\section*{Conversion gain with a bootstrapped gate capacitance}

\subsection*{Statement}

A sense node drives the gate of a source follower. Let $A$ be the small-signal gain from node to output, $C_0$ the capacitance from the node to conductors at fixed potential (the transistor's drain excepted), $C_{gd}$ the gate-drain capacitance and $C_{gs}$ the gate-source capacitance. With the drain at fixed potential, the settled output conversion gain is
\begin{equation}
G=\frac{qA}{C_0+C_{gd}+(1-A)\,C_{gs}} .
\label{eq:main}
\end{equation}
If the wire of the node is surrounded by a shield tied to the follower output, with capacitance $C_s$ between wire and shield, then $C_s$ joins $C_{gs}$ behind the factor $1-A$:
\begin{equation}
G=\frac{qA}{C_0+C_{gd}+(1-A)(C_{gs}+C_s)} ,
\label{eq:shield}
\end{equation}
where $C_0$ now contains the part of the wire capacitance that still ends on fixed conductors.

\paragraph{Conventions and premises.} The elementary charge $q$ is positive, so a packet of $n$ electrons carries the charge $-nq$. The symbols $v$ and $u$ denote the changes of the node and output potentials since the moment before the packet arrived. The conversion gain is the magnitude $G=|u|/n$ after settling. All capacitances are constant two-terminal capacitances, and the transistor is linearized about its operating point. After the packet has arrived, the node is isolated: no current flows into it, and the control gates beside it are at the potentials they had before. The abbreviations
\begin{equation}
C_F=C_0+C_{gd},\qquad C_B=C_{gs}\ \ (\mbox{or } C_{gs}+C_s),\qquad C_T=C_F+C_B
\label{eq:abbr}
\end{equation}
stand for the capacitance to fixed potentials, the bootstrapped capacitance and their sum.

\subsection*{Problem 1: the effective node capacitance}

The output follows the node with $u=Av$. Find the node step caused by $n$ electrons, and the conversion gain.

\paragraph{Solution.} The node behaves as a capacitance
\begin{equation}
C_{\mathrm{eff}}=C_F+(1-A)\,C_B=C_T-A\,C_B ,
\label{eq:ceff}
\end{equation}
and $G=qA/C_{\mathrm{eff}}$, which is (\ref{eq:main}) for $C_B=C_{gs}$.

\emph{Proof.} The charge on a capacitor changes by its capacitance times the change of the voltage across it. Across $C_0$ and $C_{gd}$ this change is $v$, because their far plates are at fixed potential. Across $C_B$ it is $v-u$. The changes add up to the charge delivered:
\begin{equation}
C_F\,v+C_B\,(v-u)=-nq .
\label{eq:charge}
\end{equation}
Inserting $u=Av$ gives $[C_F+(1-A)C_B]\,v=-nq$, hence
\begin{equation}
v=-\frac{nq}{C_{\mathrm{eff}}},\qquad u=-\frac{nqA}{C_{\mathrm{eff}}} .
\label{eq:steps}
\end{equation}
Both potentials fall when electrons arrive. Division of $|u|$ by $n$ gives $G$. \hfill$\square$

\subsection*{Problem 2: the gain from the transistor's conductances}

The follower has transconductance $g_m$. Its body and drain are at fixed potential. Body transconductance, output conductance and the conductance of the current-source load add up to $g$. Express $A$ and $G$ through $g_m$ and $g$, and find the bound on $G$ for given $C_F$.

\paragraph{Solution.} For $g_m>0$ and $g>0$,
\begin{equation}
A=\frac{g_m}{g_m+g},\qquad
G=\frac{q}{C_F+(g/g_m)\,C_T}<\frac{q}{C_F} .
\label{eq:cond}
\end{equation}

\emph{Proof.} After settling, no current flows through the capacitors. The gate-source voltage has changed by $v-u$, which adds the current $g_m(v-u)$ into the output. The rise $u$ of the output removes the current $gu$ through the body effect, the output conductance and the load. Balance requires
\begin{equation}
g_m(v-u)=g\,u ,
\label{eq:balance}
\end{equation}
so $u/v=g_m/(g_m+g)$, which lies between 0 and 1. With $1/A=1+g/g_m$ and $(1-A)/A=g/g_m$,
\begin{equation}
\frac{C_{\mathrm{eff}}}{A}=\Bigl(1+\frac{g}{g_m}\Bigr)C_F+\frac{g}{g_m}\,C_B
=C_F+\frac{g}{g_m}\,C_T .
\end{equation}
Since $G=q/(C_{\mathrm{eff}}/A)$, the second formula follows. The term with $g$ is positive, which gives the bound. As $g/g_m\to0$ the bootstrapped capacitance drops out and $G\to q/C_F$. \hfill$\square$

\subsection*{Problem 3: sensitivity to the follower gain}

The gain $A$ differs slightly from pixel to pixel while the capacitances are equal. By which factor does a small relative change of $A$ appear in $G$?

\paragraph{Solution.} The factor is
\begin{equation}
S=\frac{A}{G}\,\frac{\partial G}{\partial A}=\frac{C_T}{C_{\mathrm{eff}}}
=1+\frac{A\,C_B}{C_{\mathrm{eff}}}>1 .
\label{eq:S}
\end{equation}
The same factor measures how much bootstrapping enlarges the node step.

\emph{Proof.} From (\ref{eq:ceff}), $\partial C_{\mathrm{eff}}/\partial A=-C_B$. The quotient rule gives
\begin{equation}
\frac{\partial G}{\partial A}=q\,\frac{C_{\mathrm{eff}}+A\,C_B}{C_{\mathrm{eff}}^2}
=\frac{q\,C_T}{C_{\mathrm{eff}}^2} ,
\end{equation}
and multiplication by $A/G=C_{\mathrm{eff}}/q$ yields $S$. If the output were held fixed, (\ref{eq:charge}) with $u=0$ would give a node step of magnitude $nq/C_T$. With the output following, the magnitude is $nq/C_{\mathrm{eff}}$. Their ratio is $C_T/C_{\mathrm{eff}}=S$. \hfill$\square$

\subsection*{Problem 4: settling of the output}

The output carries a load capacitance $C_L$ to fixed potential. The packet arrives at once at $t=0$. Show that the output reaches the step of Problem 1, and find the time after which its relative error is $\varepsilon$.

\paragraph{Solution.} The output approaches its final value exponentially with the time constant
\begin{equation}
\tau=\frac{1}{g_m+g}\left(S\,C_L+\frac{C_B\,C_F}{C_{\mathrm{eff}}}\right) .
\label{eq:tau}
\end{equation}
With $\rho=C_B/(g_m\tau)$ and $0<\varepsilon<1-\rho$, the error has fallen to $\varepsilon$ at
\begin{equation}
t_\varepsilon=\tau\,\ln\frac{1-\rho}{\varepsilon} .
\label{eq:teps}
\end{equation}

\emph{Proof.} The isolated node obeys (\ref{eq:charge}) at every $t>0$, so
\begin{equation}
v=\frac{C_B\,u-nq}{C_T} .
\label{eq:v}
\end{equation}
The charge on the output conductor changes through the transistor and load currents:
\begin{equation}
C_L\,\dot u+C_B(\dot u-\dot v)=g_m(v-u)-g\,u .
\end{equation}
Inserting (\ref{eq:v}) and multiplying by $C_T$ gives
\begin{equation}
D\,\dot u=-K\,u-g_m\,nq,\qquad
D=C_LC_T+C_BC_F,\quad K=g_mC_F+g\,C_T .
\end{equation}
Because $g_m=A(g_m+g)$, one has $K=(g_m+g)(C_T-AC_B)=(g_m+g)\,C_{\mathrm{eff}}$. The stationary value is therefore $u_\infty=-g_m nq/K=-nqA/C_{\mathrm{eff}}$, in agreement with (\ref{eq:steps}). The time constant is $D/K$, which is (\ref{eq:tau}). It is positive, so the stationary value is approached.

The currents are finite, so the charge on the output conductor does not jump at $t=0$. Just afterwards $(C_L+C_B)u_0=C_Bv_0$, and (\ref{eq:v}) gives $u_0=-nq\,C_B/D$. Hence
\begin{equation}
\frac{u_0}{u_\infty}=\frac{C_B\,K}{g_m\,D}=\frac{C_B}{g_m\tau}=\rho ,\qquad
1-\frac{u(t)}{u_\infty}=(1-\rho)\,e^{-t/\tau} .
\end{equation}
Setting the last expression equal to $\varepsilon$ gives (\ref{eq:teps}). \hfill$\square$

\paragraph{Consequence.} At fixed $C_F$, $C_L$, $g_m$ and $g$,
\begin{equation}
\frac{\partial\tau}{\partial C_B}=\frac{C_F\,(A\,C_L+C_F)}{(g_m+g)\,C_{\mathrm{eff}}^2}>0 ,
\end{equation}
so added bootstrapped capacitance lengthens the time constant.

\subsection*{Problem 5: when a driven shield pays}

Without a shield, the wire of the node has capacitance $C_w$ to fixed conductors. A shield leaves the part $C_r$ of this kind and adds $C_s$ between wire and shield. The other capacitances of the node stay as they are. For which follower gains does a shield tied to the output raise $G$? What is gained against the same shield at fixed potential?

\paragraph{Solution.} The driven shield raises $G$ if and only if
\begin{equation}
A>A^*=1-\frac{C_w-C_r}{C_s} .
\label{eq:crit}
\end{equation}
Driving the shield instead of fixing its potential lowers $C_{\mathrm{eff}}$ by $A\,C_s$.

\emph{Proof.} The shield is coupled through capacitors, so it draws no current after settling. The balance (\ref{eq:balance}), and with it $A$, is unchanged. At equal $A$ the larger $G$ belongs to the smaller $C_{\mathrm{eff}}$. The wire contributes to $C_{\mathrm{eff}}$
\begin{equation}
\begin{array}{ll}
C_w & \mbox{without shield,}\\
C_r+C_s & \mbox{with the shield at fixed potential,}\\
C_r+(1-A)\,C_s & \mbox{with the shield at the output.}
\end{array}
\label{eq:wire}
\end{equation}
The third entry follows from (\ref{eq:charge}), in which $C_s$ sees the same voltage change $v-u$ as $C_{gs}$. This also proves (\ref{eq:shield}). The third entry is below the first if and only if $(1-A)C_s<C_w-C_r$, which is (\ref{eq:crit}). The second minus the third is $A\,C_s$. \hfill$\square$

Two cases need no knowledge of $A$ beyond $0<A<1$. If $C_r\ge C_w$, then $A^*\ge1$ and the driven shield does not raise $G$. If $C_r+C_s\le C_w$, then $A^*\le0$ and it raises $G$ for every such $A$.

\subsection*{Problem 6: a pixel node with a shielded wire}

A model pixel on silicon has the following assumed parameters. The node without its wire has 0.45 fF to fixed conductors other than the drain; $C_{gd}$ is 0.12 fF and $C_{gs}$ is 0.60 fF. The wire has $C_w$ = 0.30 fF without a shield, and $C_r$ = 0.08 fF and $C_s$ = 0.50 fF with one. The follower has $g_m$ = 40 $\mu$A/V and $g$ = 6 $\mu$A/V. The output load is 1000 fF, and a shield tied to the output adds 1 fF between itself and fixed conductors. Compare the three layouts of (\ref{eq:wire}), with settling to a relative error $\varepsilon$ = 0.001.

\paragraph{Solution.} The driven shield raises the conversion gain from 147 to 176 $\mu$V per electron. The same shield at fixed potential would lower it to 113 $\mu$V per electron.

\begin{center}
\begin{tabular}{lccc}
\hline
 & no shield & fixed shield & driven shield\\
\hline
$C_F$ (fF) & 0.870 & 1.15 & 0.650\\
$C_B$ (fF) & 0.600 & 0.600 & 1.10\\
$C_{\mathrm{eff}}$ (fF) & 0.948 & 1.23 & 0.793\\
$G$ ($\mu$V per electron) & 147 & 113 & 176\\
$S$ & 1.55 & 1.42 & 2.21\\
$\tau$ (ns) & 33.7 & 31.0 & 48.0\\
$t_\varepsilon$ (ns) & 233 & 214 & 332\\
\hline
\end{tabular}
\end{center}

\emph{Proof.} Equation (\ref{eq:cond}) gives $A$ = 0.870. The critical gain (\ref{eq:crit}) is $A^*$ = 0.560. Since $A>A^*$, the driven shield pays.

For the driven shield, $C_F$ is the sum of the node's fixed part, $C_{gd}$ and $C_r$, which is 0.650 fF. The bootstrapped part is $C_B=C_{gs}+C_s$ = 1.10 fF, of which the fraction $1-A$ = 0.130 counts. Equation (\ref{eq:ceff}) then gives $C_{\mathrm{eff}}$ = 0.793 fF, and $qA/C_{\mathrm{eff}}$ is the stated gain.

For the other two layouts $C_B=C_{gs}$, and $C_F$ contains $C_w$ or $C_r+C_s$. The rows $S$, $\tau$ and $t_\varepsilon$ follow from (\ref{eq:S}), (\ref{eq:tau}) and (\ref{eq:teps}). In the driven case the shield's own capacitance to fixed conductors is added to $C_L$. \hfill$\square$

\paragraph{Consequences for the model pixel.} The shield increases the total capacitance of the wire from 0.30 fF to 0.580 fF, yet the wire's share of $C_{\mathrm{eff}}$ falls to 0.145 fF. The conversion gain rises by 19.5 percent over the unshielded layout. The bound $q/C_F$ for the driven layout is 246 $\mu$V per electron.

The follower gain $A$ is varied in the figure, which shows the conversion gain $G$ of the three layouts with all capacitances held at the values of the model pixel. The curves for the driven shield and for no shield cross at $A^*$ = 0.560, and the advantage of the driven shield grows from there through the model pixel's $A$ = 0.870 towards $A=1$. The fixed shield gives the lowest gain over the whole range shown.

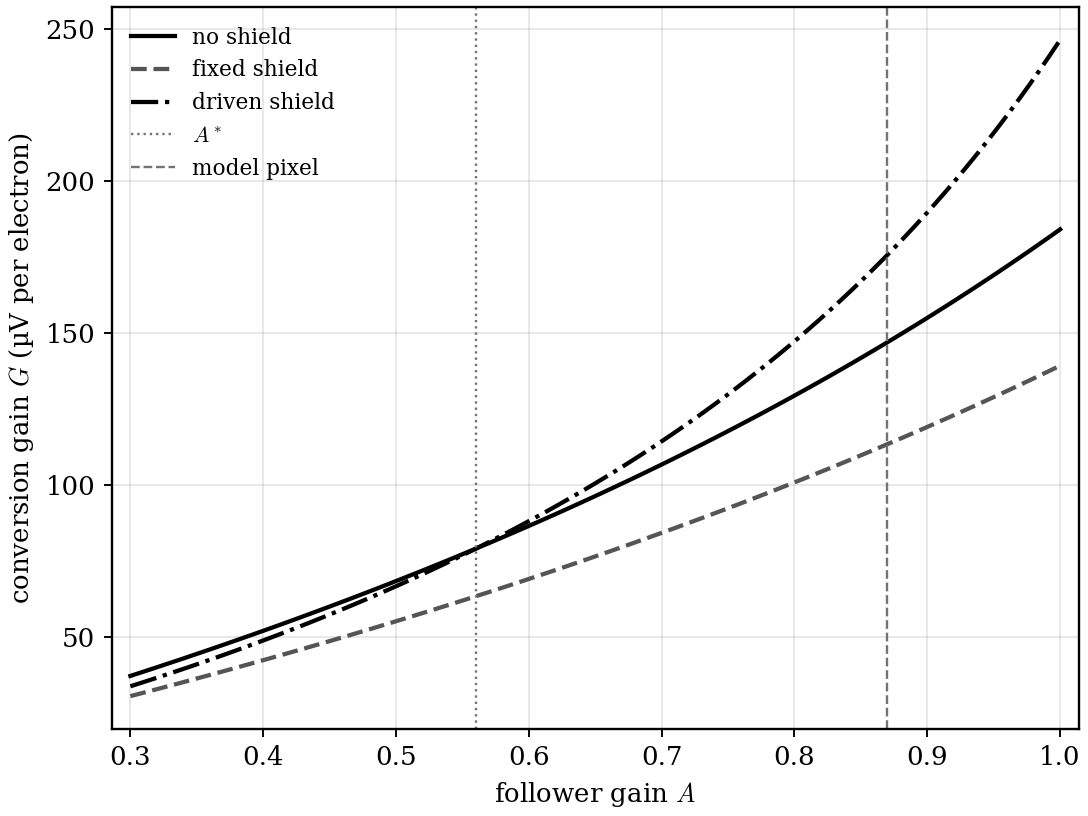

The higher gain has two costs. A small relative spread of $A$ enters $G$ multiplied by 2.21 instead of 1.55, and the settling time grows from 233 ns to 332 ns.